# Why is the average short critical area of two wires $Lx_0^2/(2s)$, whatever their width?

Two parallel Cu lines face each other over $L$ = 200 µm at spacing $s$ = 50 nm. For circular defects with size density $x_0^2/x^3$ above $x_0$, the average critical area for shorts is supposed to be $Lx_0^2/(2s)$. Why does the wire width drop out, and what is the smallest model that gives this value?

## Answer

Two defect sizes suffice: one harmless, one able to bridge the gap.

**Premises.** A defect is a conducting disc of diameter $x$, whose centre is uniformly distributed, independently of $x$. The critical area $A(x)$ is the area of centre positions for which the disc overlaps both wires. End effects are left out by counting just the centres alongside the facing length $L$.

The density $f(x)=x_0^2/x^3$ integrates to $1/2$ above $x_0$; the other half of the defects lies below $x_0$. We require $s\ge x_0$, so that half cannot bridge the gap.

**Geometry.** Measure $y$ from the middle of the gap. Wires of width $w$ occupy $s/2\le|y|\le s/2+w$. A disc centred at $y$ overlaps both when it crosses both inner edges:

$$y+\frac x2>\frac s2,\qquad y-\frac x2<-\frac s2 .$$

Its centre must lie in the band $|y|<(x-s)/2$, so

$$A(x)=\begin{cases}0,&x\le s,\\ L(x-s),&x>s.\end{cases}$$

The outer edges enter neither condition, which is why $w$ drops out.

**The two-size model.** Give a fraction $p$ of the defects a diameter $d>s$, and the rest the harmless diameter $x_0$. The average is

$$\bar A_2=pL(d-s).$$

Because $A(x)$ is linear above $s$, its average is fixed by two numbers: the fraction of defects larger than $s$, and their mean diameter. Match these to $f$:

$$p=\int_s^\infty f\,dx=\frac{x_0^2}{2s^2},\qquad d=\frac1p\int_s^\infty xf\,dx=2s .$$

Then

$$\bar A_2=\frac{x_0^2}{2s^2}\,Ls=\frac{Lx_0^2}{2s}.$$

The $1/s$ law is thus the product of a bridging fraction proportional to $1/s^2$ and a band of width $s$.

**Numbers.** With an assumed $x_0$ = 20 nm, the model has $p$ = 0.080 and $d$ = 100 nm. The large discs have a critical area of 10 µm², giving $\bar A_2$ = 0.800 µm². For an assumed density $D$ = 1 cm⁻² of defects of all sizes, the model's mean number of shorting defects per wire pair is $D\bar A_2$ = 8.0 × 10⁻⁹.

**Comparison with the general statement.** Averaging over the continuous distribution gives

$$\bar A(s)=Lx_0^2\int_s^\infty\frac{x-s}{x^3}\,dx=Lx_0^2\left(\frac1s-\frac1{2s}\right)=\frac{Lx_0^2}{2s},$$

so the two-size model is exact at the spacing for which it was matched.

Now keep $p$ and $d$ fixed and move the wires to a spacing $s'$ with $x_0\le s'\le 2s$. The model gives $\bar A_2(s')=pL(2s-s')$, hence

$$\frac{\bar A_2(s')}{\bar A(s')}=1-\left(1-\frac{s'}{s}\right)^2 .$$

| $s'$ (nm) | Two sizes (µm²) | Continuous (µm²) | Ratio |
|---|---|---|---|
| 25 | 1.20 | 1.60 | 0.750 |
| 50 | 0.800 | 0.800 | 1 |
| 75 | 0.400 | 0.533 | 0.750 |

The fixed two-size model is the tangent to the hyperbola $Lx_0^2/(2s')$ at $s'=s$: it reproduces both the critical area and its slope there, and lies below the hyperbola on either side.

Moving the wires while keeping $p$ = 0.080 and $d$ = 100 nm fixed traces the straight line in the plot, drawn with the continuous average for $L$ = 200 µm and $x_0$ = 20 nm. The two touch at the matched spacing $s$ = 50 nm, where both give 0.800 µm². At wider spacings the line falls towards zero as $s'$ approaches $d$, while the continuous distribution still contains defects large enough to bridge the gap.

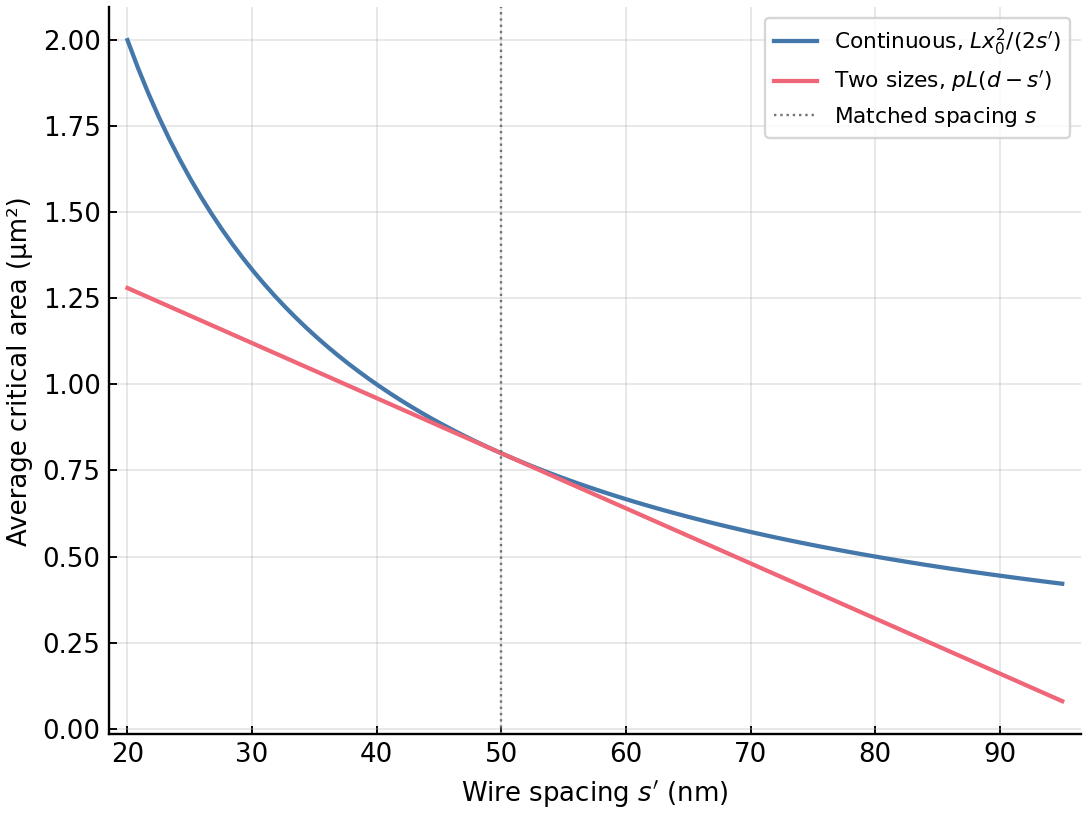

